\paragraph{At the statement.}
A column in steady state splits a binary saturated-liquid feed into a distillate and a bottom product. Their mole fractions of the light component are $x_F$, $x_D$ and $x_B$, with $0<x_B<x_F<x_D<1$. For constant molar overflow and a constant relative volatility $\alpha>1$, the reflux ratio $R$, defined as reflux flow over distillate flow, has the lower bound
\begin{equation}\label{eq:rmin}
R_{\min}=\frac{1}{\alpha-1}\left[\frac{x_D}{x_F}-\alpha\,\frac{1-x_D}{1-x_F}\right],
\end{equation}
provided the right side is positive. The example is a model of recovered liquid NF$_3$ that contains nitrogen, with nitrogen assumed to be the light component. Purified NF$_3$ therefore leaves at the bottom, and the distillate is nitrogen with some NF$_3$ in it.

\paragraph{At ``constant relative volatility''.}
Number the stages $n=1,2,\dots$ from the top, and count the reboiler as the last. The liquid $x_n$ and the vapour $y_n$ that leave stage $n$ are taken to be in equilibrium, with the same $\alpha$ on every stage:
\begin{equation}\label{eq:eq}
\frac{y_n}{1-y_n}=\alpha\,\frac{x_n}{1-x_n},\qquad
y_n=y^*(x_n)=\frac{\alpha x_n}{1+(\alpha-1)x_n}.
\end{equation}
For $0<x<1$ the function $y^*(x)$ is increasing, concave and larger than $x$. A total condenser returns the reflux as saturated liquid. Giving the reflux the index $0$ yields the starting value $x_0=y_1=x_D$.

\paragraph{At ``constant molar overflow'' and ``saturated liquid''.}
Let $F$, $D$ and $B$ be the molar flows of feed, distillate and bottoms. The balances $F=D+B$ and $Fx_F=Dx_D+Bx_B$ give
\begin{equation}\label{eq:split}
\frac{D}{F}=\frac{x_F-x_B}{x_D-x_B}.
\end{equation}
Constant molar overflow means that the liquid and vapour flows do not change from stage to stage within a section. A saturated-liquid feed joins the liquid, so the vapour flow is $V=(R+1)D$ in both sections, while the liquid flow is $RD$ above the feed and $RD+F$ below it. Take $R>0$, cut the column between stages $n$ and $n+1$, and balance the light component over everything above the cut. The result is $y_{n+1}=\ell_1(x_n)$ for a cut above the feed and $y_{n+1}=\ell_2(x_n)$ for a cut below it, with the operating lines
\begin{equation}\label{eq:lines}
\ell_1(x)=\frac{Rx+x_D}{R+1},\qquad
\ell_2(x)=\ell_1(x)+\frac{F}{V}\,(x-x_F).
\end{equation}
They satisfy $\ell_1(x_D)=x_D$ and $\ell_2(x_B)=x_B$. They cross at $x=x_F$ whatever the reflux, and this is how the thermal state of the feed enters the result.

\paragraph{The smallest model: two amplitudes and one matrix.}
Represent the liquid by a pair $(u,w)$ with $x=u/(u+w)$, so that a common factor has no meaning. By $\ell_1$, the vapour rising from the stage below has light and heavy parts in the ratio of $Ru+x_D(u+w)$ to $Rw+(1-x_D)(u+w)$. By \eqref{eq:eq}, dividing the light part by $\alpha$ turns this vapour into the liquid of that stage. One step down the upper section is thus linear:
\begin{equation}\label{eq:M}
\begin{pmatrix}u_{n+1}\\ w_{n+1}\end{pmatrix}
=M\begin{pmatrix}u_n\\ w_n\end{pmatrix},\qquad
M=\begin{pmatrix}(R+x_D)/\alpha & x_D/\alpha\\ 1-x_D & R+1-x_D\end{pmatrix}.
\end{equation}
The determinant is $R(R+1)/\alpha$. With the trace $T=(R+x_D)/\alpha+R+1-x_D$, the two eigenvalues are
\begin{equation}\label{eq:lam}
\lambda_\pm=\frac12\left[T\pm\sqrt{T^2-\frac{4R(R+1)}{\alpha}}\,\right].
\end{equation}
The characteristic polynomial is an upward parabola in $\lambda$. It has the negative value $-R(1-x_D)(\alpha-1)/\alpha$ at $\lambda=R$ and the positive value $Rx_D(\alpha-1)/\alpha^2$ at $\lambda=R/\alpha$. The eigenvalues are therefore real and ordered as
\begin{equation}\label{eq:order}
R/\alpha<\lambda_-<R<\lambda_+ .
\end{equation}

\paragraph{At ``pinch''.}
A pinch is a composition that the step leaves unchanged, hence an eigenvector of $M$. Since $(1,-1)$ is not an eigenvector, each eigenvector can be scaled to the form $(p,1-p)$. The two rows of the eigenvalue equation then read
\begin{equation}\label{eq:rows}
\alpha\lambda=R+\frac{x_D}{p},\qquad
\lambda=R+\frac{1-x_D}{1-p}.
\end{equation}
The first row gives $p_\pm=x_D/(\alpha\lambda_\pm-R)$, and both values are positive by \eqref{eq:order}. The second row then shows that $0<p_+<1<p_-$. Thus $p_+$ is a possible mole fraction, and $p_-$ belongs to a mode that cannot occur by itself. Eliminating $\lambda$ between the rows gives the reflux that puts the pinch at $p$:
\begin{equation}\label{eq:g}
R=g(p)=\frac{1}{\alpha-1}\left[\frac{x_D}{p}-\alpha\,\frac{1-x_D}{1-p}\right].
\end{equation}
Equation \eqref{eq:rmin} is $g(x_F)$, and its two terms come from the two rows of $M$. On $0<p<1$ the function $g$ decreases strictly, and $g(x_D)=-1$. For positive reflux the pinch therefore lies below $x_D$, and it moves to lower nitrogen content as $R$ rises. It passes through the feed composition at $R=R_{\min}$.

\paragraph{At ``infinitely many stages''.}
Expand the starting pair $(x_D,1-x_D)$ in the two eigenvectors, with coefficients $c_+$ and $c_-$. After $n$ steps, $x_n$ is the mean of $p_+$ and $p_-$ with weights $c_+\lambda_+^n$ and $c_-\lambda_-^n$. The ratio of the weights is $(x_n-p_+)/(p_--x_n)$, so the whole profile is
\begin{equation}\label{eq:profile}
x_n=\frac{p_++K\rho^n p_-}{1+K\rho^n},\qquad
\rho=\frac{\lambda_-}{\lambda_+},\qquad
K=\frac{x_D-p_+}{p_--x_D}.
\end{equation}
Because $K>0$ and $0<\rho<1$, the profile falls monotonically towards $p_+$ and stays above it at every finite $n$. It can reach $x_F$ if and only if $p_+<x_F$, that is, $R>R_{\min}$. Treating $n$ as continuous, it does so at
\begin{equation}\label{eq:nstar}
n_*=\frac{1}{\ln(1/\rho)}\,
\ln\frac{(x_D-p_+)(p_--x_F)}{(p_--x_D)(x_F-p_+)}.
\end{equation}
To first order in $R-R_{\min}$, the gap $x_F-p_+$ equals $(R-R_{\min})/|g'(x_F)|$, so $n_*$ diverges logarithmically. In the limit $R\to R_{\min}$, each tenfold reduction of the excess reflux adds $\ln 10/\ln(1/\rho)$ stages above the feed.

\paragraph{At ``minimum'': no other feed stage does better.}
Call the separation attainable if stepping down from $x_0=x_D$, with one change from $\ell_1$ to $\ell_2$, arrives at $x_n\le x_B$ in finitely many stages. Write $y_F=y^*(x_F)$. The two lines cross at the height $x_F+(x_D-x_F)/(R+1)$, which decreases with $R$ and equals $y_F$ when the pinch is at the feed composition. This gives a second form of the bound,
\begin{equation}\label{eq:chord}
R_{\min}=\frac{x_D-y_F}{y_F-x_F},
\end{equation}
which turns into \eqref{eq:rmin} on inserting \eqref{eq:eq}.

Suppose $0<R\le R_{\min}$, so that the crossing is at or above $y_F$. Both lines increase with $x$. Hence $x_n>x_F$ implies $y_{n+1}>y_F$ on either line, and therefore $x_{n+1}>x_F$. By induction the liquid stays richer in nitrogen than the feed, wherever the feed enters, and $x_B$ is out of reach.

Suppose instead $R>R_{\min}$, and feed the first stage with $x_n\le x_F$. The concave function $y^*-\ell_1$ is positive at $x_F$ and at $x_D$, and the concave function $y^*-\ell_2$ is positive at $x_B$ and at $x_F$. Each is therefore at least $\delta$ on its interval, where $\delta>0$ is the smallest of these end values. Then $y_n-y_{n+1}\ge\delta$ at every step, and finitely many stages suffice. Concavity thus makes the feed pinch the limiting one, which explains why $x_B$ is absent from \eqref{eq:rmin}. The bound is an infimum: it is approached as the number of stages grows, and no finite column attains it.

\paragraph{The model in numbers.}
Let $x_F=0.02$, $x_D=0.99$ and $x_B=0.0001$, and assume $\alpha=20$. All numbers that follow belong to this model, with its assumed volatility. Equation \eqref{eq:rmin} gives $R_{\min}=2.5945$. The table lists the two modes and the profile \eqref{eq:profile}, continued without a feed, for a reflux below, at and above this value.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $R=2$ & $R=R_{\min}$ & $R=3$\\
\hline
$\lambda_+$ & 2.0103 & 2.6047 & 3.0102\\
$\lambda_-$ & 0.14923 & 0.17902 & 0.19932\\
$p_+$ & 0.025913 & 0.020000 & 0.017307\\
$p_-$ & 1.0054 & 1.0041 & 1.0036\\
\hline
$x_1$ & 0.83193 & 0.83193 & 0.83193\\
$x_2$ & 0.27712 & 0.26086 & 0.25315\\
$x_3$ & 0.050368 & 0.041441 & 0.037413\\
$x_4$ & 0.027771 & 0.021504 & 0.018664\\
$x_5$ & 0.026051 & 0.020104 & 0.017397\\
$x_6$ & 0.025923 & 0.020007 & 0.017313\\
\hline
\end{tabular}
\end{center}

The first stage is the same in all three cases, since $y_1=x_D$ fixes it. At $R=2$ the profile stalls above the feed composition. At $R_{\min}$ it converges on $x_F$, and the ratio of the two mode weights shrinks by a factor of 14.5 per stage. Close to this reflux, a tenfold reduction of $R-R_{\min}$ lengthens the section above the feed by 0.860 stages. At $R=3$, equation \eqref{eq:nstar} gives $n_*=3.75$, so the feed goes to stage 4, and $\ell_2$ governs the steps below it.

Compared with the feed composition $x_F=0.02$, the liquid levels off too rich in nitrogen at $R=2$, approaches $x_F$ from above at $R_{\min}$, and crosses it at $n_*=3.75$ for $R=3$. The figure shows these three profiles \eqref{eq:profile} on a logarithmic scale, for $\alpha=20$ and $x_D=0.99$, with $n$ treated as continuous and no feed added. They nearly coincide over the first two stages and separate as each nears its own pinch $p_+$.

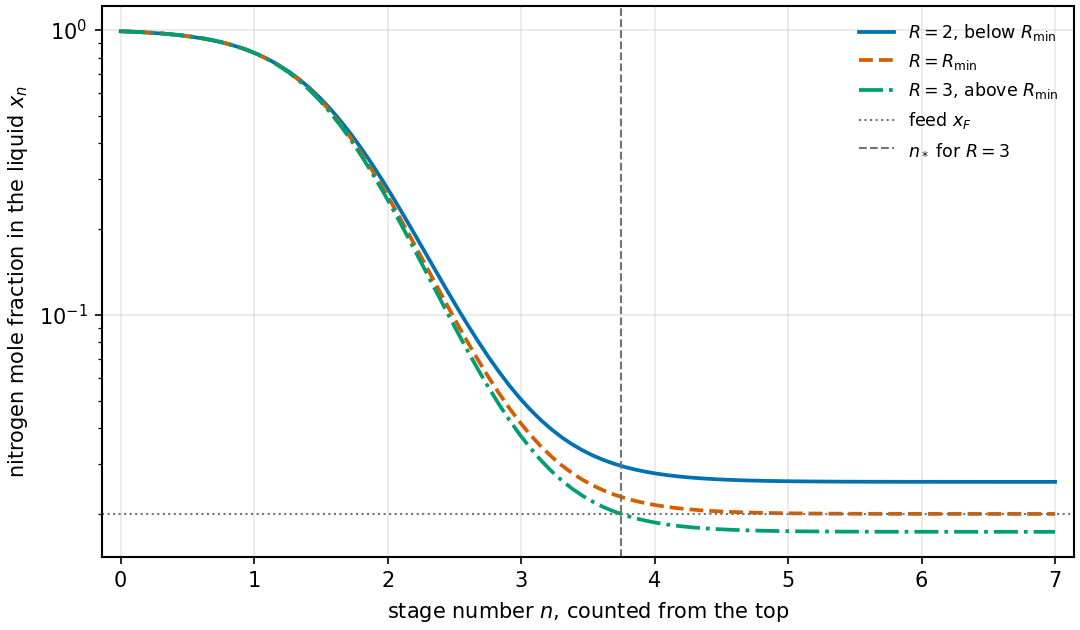

\paragraph{Comparison with the general statement.}
Underwood's equations give the minimum reflux for any number of components with constant relative volatilities $\alpha_i$ and constant molar overflow. For a saturated-liquid feed they are
\begin{equation}\label{eq:under}
\sum_i\frac{\alpha_i x_{F,i}}{\alpha_i-\theta}=0,\qquad
R_{\min}+1=\sum_i\frac{\alpha_i x_{D,i}}{\alpha_i-\theta}.
\end{equation}
Here $x_{D,i}$ is the distillate composition at minimum reflux, and $\theta$ is the root between the volatilities of the two adjacent components to be separated. With the two volatilities $\alpha$ and $1$, the first equation gives $\theta=\alpha/[1+(\alpha-1)x_F]$.

The matrix model reproduces the second equation. Solve the rows \eqref{eq:rows} for $p$ and $1-p$, set their sum equal to one, and substitute $\lambda=R/\phi$. This yields
\begin{equation}\label{eq:phi}
R+1=\frac{\alpha x_D}{\alpha-\phi}+\frac{1-x_D}{1-\phi},
\end{equation}
so Underwood's sum is the characteristic equation of $M$ in another variable. By \eqref{eq:order}, its root between $1$ and $\alpha$ is $\phi=R/\lambda_-$. Multiplying the rows by $p$ and $1-p$ and adding them gives $\lambda[1+(\alpha-1)p]=R+1$. Together with the determinant, this leads to
\begin{equation}\label{eq:phip}
\phi=\frac{R}{\lambda_-}=\frac{\alpha\lambda_+}{R+1}=\frac{\alpha}{1+(\alpha-1)p_+}.
\end{equation}
The condition $\phi=\theta$ is therefore the feed pinch $p_+=x_F$. In the example, the first of equations \eqref{eq:under} has the root $\theta=14.493$, and the middle column of the table gives $R/\lambda_-=14.493$. The second equation returns $R_{\min}=2.5945$, in agreement with \eqref{eq:rmin}.

\paragraph{At ``grows as $1/(\alpha-1)$''.}
Writing $\alpha=1+(\alpha-1)$ inside the bracket of \eqref{eq:rmin} separates a pole from a constant, with no approximation:
\begin{equation}\label{eq:pole}
R_{\min}=\frac{A}{\alpha-1}-\frac{1-x_D}{1-x_F},\qquad
A=\frac{x_D-x_F}{x_F(1-x_F)}.
\end{equation}
At fixed purities $A$ is a positive constant, so $(\alpha-1)R_{\min}\to A$ as $\alpha\to1$. The origin of the pole is the balance at the pinch,
\begin{equation}\label{eq:flux}
V_{\min}(y_F-x_F)=D(x_D-x_F),\qquad
y_F-x_F=\frac{(\alpha-1)x_F(1-x_F)}{1+(\alpha-1)x_F},
\end{equation}
where $V_{\min}=(R_{\min}+1)D$. The right side of the balance is fixed by the specification. The enrichment carried by each mole of vapour vanishes in proportion to $\alpha-1$, so the vapour flow has to grow in inverse proportion. For the compositions above, $A=49.49$ and the subtracted constant is 0.0102. The assumed volatilities 2, 1.1 and 1.01 then require $R_{\min}=49.48$, 494.9 and 4949.

\paragraph{At ``provided the right side is positive''.}
Expression \eqref{eq:pole} decreases with $\alpha$ and passes through zero at
\begin{equation}\label{eq:azero}
\alpha_0=\frac{x_D(1-x_F)}{x_F(1-x_D)},
\end{equation}
which is 4851 in the example. For $\alpha\ge\alpha_0$ the vapour in equilibrium with the feed is already at least as rich as the distillate, $y_F\ge x_D$. The operating lines then cross below $y_F$ for every $R>0$, and the concavity argument shows that the separation is attainable. A negative value of \eqref{eq:rmin} therefore means that the lower bound on the reflux is zero.

\paragraph{What the bound means for the recovered gas.}
The fraction of the NF$_3$ feed that leaves with the nitrogen is
\begin{equation}\label{eq:loss}
\eta=\frac{D(1-x_D)}{F(1-x_F)},
\end{equation}
or 205 parts per million in the example. Raising $x_D$ to 0.999 lowers it to 20.3 parts per million, while $R_{\min}$ rises by 1.3 percent. The reflux bound is linear in $x_D$ and tends to the finite value $1/[(\alpha-1)x_F]=2.632$ as $x_D\to1$. In this model, any reflux above that value permits an arbitrarily small loss, given enough stages.

Equations \eqref{eq:split} and \eqref{eq:flux} give the least boil-up per mole of feed, $V_{\min}/F=0.0723$ in the example. In the limit of a complete split,
\begin{equation}\label{eq:boil}
\frac{V_{\min}}{F}\to x_F+\frac{1}{\alpha-1}\qquad(x_D\to1,\ x_B\to0).
\end{equation}
For a complete split of an increasingly dilute feed, $R_{\min}$ diverges as $1/x_F$, but the distillate flow shrinks as $x_F$, and the boil-up per mole of feed tends to $1/(\alpha-1)$. The divergence as $\alpha\to1$ has no such compensation, because \eqref{eq:split} fixes $D/F$ independently of $\alpha$.